LENGTHENING RATE OF A PRECIPITATE PLATE WITH CAPILLARITY: LIMITS AND SCALING

1. Results

A plate grows into a supersaturated matrix by diffusion to its edge, a half-cylinder of radius r. The lengthening rate is

(1) v = (DΩ/(a r)) (1 − r_c/r)/(1 − Ω r_c/r), Ω = (x₀ − x_e)/(x_p − x_e).

For Ω → 0 this becomes v = (DΩ/(a r))(1 − r_c/r). Its maximum over r is

(2) r = 2r_c, v = DΩ/(4 a r_c).

For a dilute matrix at undercooling ΔT below the solvus temperature T_s, the maximum rate is

(3) v_m = (D x₀RT/(aσV_m)) y²/(1 + y), with y + ln(1 + y) = θ and θ = ΔH ΔT/(R T T_s).

As ΔT → 0, v_m becomes proportional to D ΔT².

2. Conventions and premises

D is the solute diffusivity in the matrix, independent of composition. The atom fractions of solute are x₀ far from the plate, x_e in the matrix at a flat interface, x_r in the matrix at the edge, and x_p in the plate. Both phases have the molar volume V_m per mole of atoms. The diffusion length ahead of the edge is a r, with a constant number a. The interface energy σ is isotropic, and the interface is in local equilibrium. The critical radius r_c is the radius at which x_r = x₀. The operating radius is taken to be the one that maximises v.

Result (1) uses the linear capillary law x_r = x_e + (x₀ − x_e) r_c/r. Result (3) uses the exponential law derived in section 5, with x₀ ≪ x_p, and the solvus x_e = x₀ exp(−θ) with a constant heat of solution ΔH > 0 per mole of solute.

3. Dimensional analysis

The quantities v, D, r and r_c contain two dimensions, length and time. Hence v r_c/D is a function of r/r_c and the pure numbers Ω and a. Without capillarity r_c is absent, and v r/D depends on Ω and a alone. The rate then grows without bound as r → 0, and no radius is selected. Capillarity supplies the missing length.

At fixed temperature and composition, (3) gives v_m ∝ D/(aσ). The selected radius is r_m = Λ/y, with Λ = σV_m/(x_p RT). Doubling σ therefore doubles the radius and halves the rate.

4. Regimes and crossovers

Radius, for Ω → 0. Let ρ = r/r_c and V = v a r_c/(DΩ) = (ρ − 1)/ρ².
• Near ρ = 1: V ≈ (ρ − 1)[1 − 2(ρ − 1)]. Below ρ = 1 the edge recedes.
• For large ρ: V ≈ 1/ρ, with relative correction −1/ρ.
• The leading forms ρ − 1 and 1/ρ cross at ρ = (1 + √5)/2 = 1.62.

Supersaturation Ω, at fixed r_c and with the linear law. The maximum rate is M DΩ/(4 a r_c), where M = 4/(1 + √(1 − Ω))².
• For small Ω: M ≈ 1 + Ω/2.
• For Ω → 1: M ≈ 4[1 − 2√(1 − Ω)].
• M = 2, the geometric mean of its end values 1 and 4, at Ω = 2√2 − 2 = 0.828.

Undercooling, through θ, in the dilute matrix. Let g = y²/(1 + y).
• For small θ: g ≈ (θ²/4)(1 − θ/4), and r_m → 2r_c.
• For large θ: g ≈ θ − ln θ − 1, and r_m → r_c.
• The leading forms θ²/4 and θ cross at θ = 4.

Temperature, when D = D₀ exp(−Q/(RT)) and a, σ, V_m are constant. The rate vanishes at T_s and as T → 0. At its maximum between them,

(4) y = ΔH/(Q + RT).

5. Proofs

Rate equation. An advancing edge must raise the composition from x_r to x_p, so v(x_p − x_r) = D(x₀ − x_r)/(a r). The linear law gives x₀ − x_r = (x₀ − x_e)(1 − r_c/r) and x_p − x_r = (x_p − x_e)(1 − Ω r_c/r). Division gives (1).

Maximum at finite Ω. In scaled form V = (ρ − 1)/(ρ(ρ − Ω)). Its derivative has the sign of −ρ² + 2ρ − Ω. The root above 1 is ρ = 1 + √(1 − Ω), where V = 1/(1 + √(1 − Ω))² = M/4. Setting Ω = 0 gives (2), and expansion in Ω or in √(1 − Ω) gives the two limits of M.

Capillary law. The curvature 1/r raises the pressure in the plate by σ/r and its Gibbs energy by σV_m/r per mole of atoms. In an ideal solution, equilibrium with a plate of fixed composition requires

x_p ln(x_r/x_e) + (1 − x_p) ln[(1 − x_r)/(1 − x_e)] = σV_m/(rRT).

For x_r, x_e ≪ x_p the second term drops out, so x_r = x_e exp(Λ/r). Setting x_r = x₀ = x_e exp(θ) gives r_c = Λ/θ.

Maximum in the dilute matrix. With u = Λ/r and x_p − x_r ≈ x_p, the rate is v = (D x_e/(aΛx_p)) u(exp θ − exp u). The derivative of the u-dependent factor is exp θ − (1 + u)exp u, which falls steadily with u. Its single zero u = y obeys y + ln(1 + y) = θ. Substitution, with x_e exp θ = x₀ and Λx_p = σV_m/(RT), gives (3).

Limits in θ. For small θ, y = θ/2 + θ²/16 + …, which gives the stated g. Its leading term turns (3) into

(5) v_m ≈ D x₀ ΔH² ΔT²/(4 a σV_m R T T_s²).

This agrees with (2), because Ω → x₀θ/x_p and r_c = Λ/θ. For large θ, g = y − 1 + 1/(1 + y) and y = θ − ln(1 + y), which gives θ − ln θ − 1. The radius ratio is r_m/r_c = θ/y = 1 + ln(1 + y)/y, which tends to 2 and to 1 in the two limits.

Temperature maximum. From (3), d ln g/dθ = 1/y, while dθ/dT = −ΔH/(RT²). Setting d ln v_m/dT = 0 gives Q/(RT²) + 1/T = ΔH/(RT² y), which is (4).

6. Numbers for a model aluminium–copper wiring metal

The plate is Al₂Cu, so x_p = 1/3. All other material parameters are assumed: x₀ = 0.005, T_s = 620 K, ΔH = 40 kJ/mol, σ = 0.3 J/m², V_m = 10 cm³/mol, a = 3, D₀ = 5 × 10⁻⁵ m²/s and Q = 135 kJ/mol. The matrix is treated as unbounded. Result (3) gives:

ΔT (K) | D (m²/s) | θ | r_m (nm) | v_m (nm/s) | v_m divided by (5)
10 | 1.38 × 10⁻¹⁶ | 0.127 | 27.5 | 0.00152 | 0.969
50 | 2.13 × 10⁻¹⁷ | 0.681 | 5.17 | 0.00553 | 0.853
150 | 4.96 × 10⁻²⁰ | 2.48 | 1.49 | 1.01 × 10⁻⁴ | 0.611

The rate is highest in the middle row: from there to the last row, the fall in D outweighs the rise in driving force. Condition (4) places the maximum at T = 580 K, an undercooling of 40.2 K. The crossover θ = 4 lies at T = 409 K, below this maximum.

The full rate (3) lies below its small-undercooling limit (5), yet both rise to a peak and then fall towards zero as ΔT increases. They are plotted for the material parameters listed above, with D following its Arrhenius law. The vertical line marks the maximum of (3), at ΔT = 40.2 K.

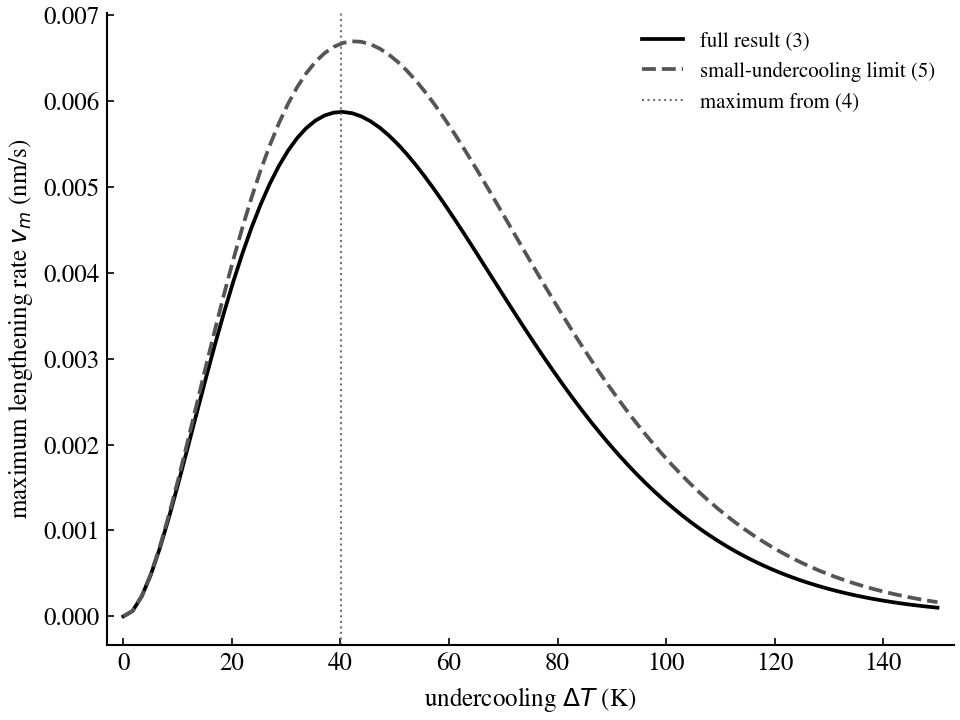

At ΔT = 50 K, Ω = 0.00746 and M = 1.004. Keeping the second term of the equilibrium condition at the radius r_m raises x_r by 0.23 percent.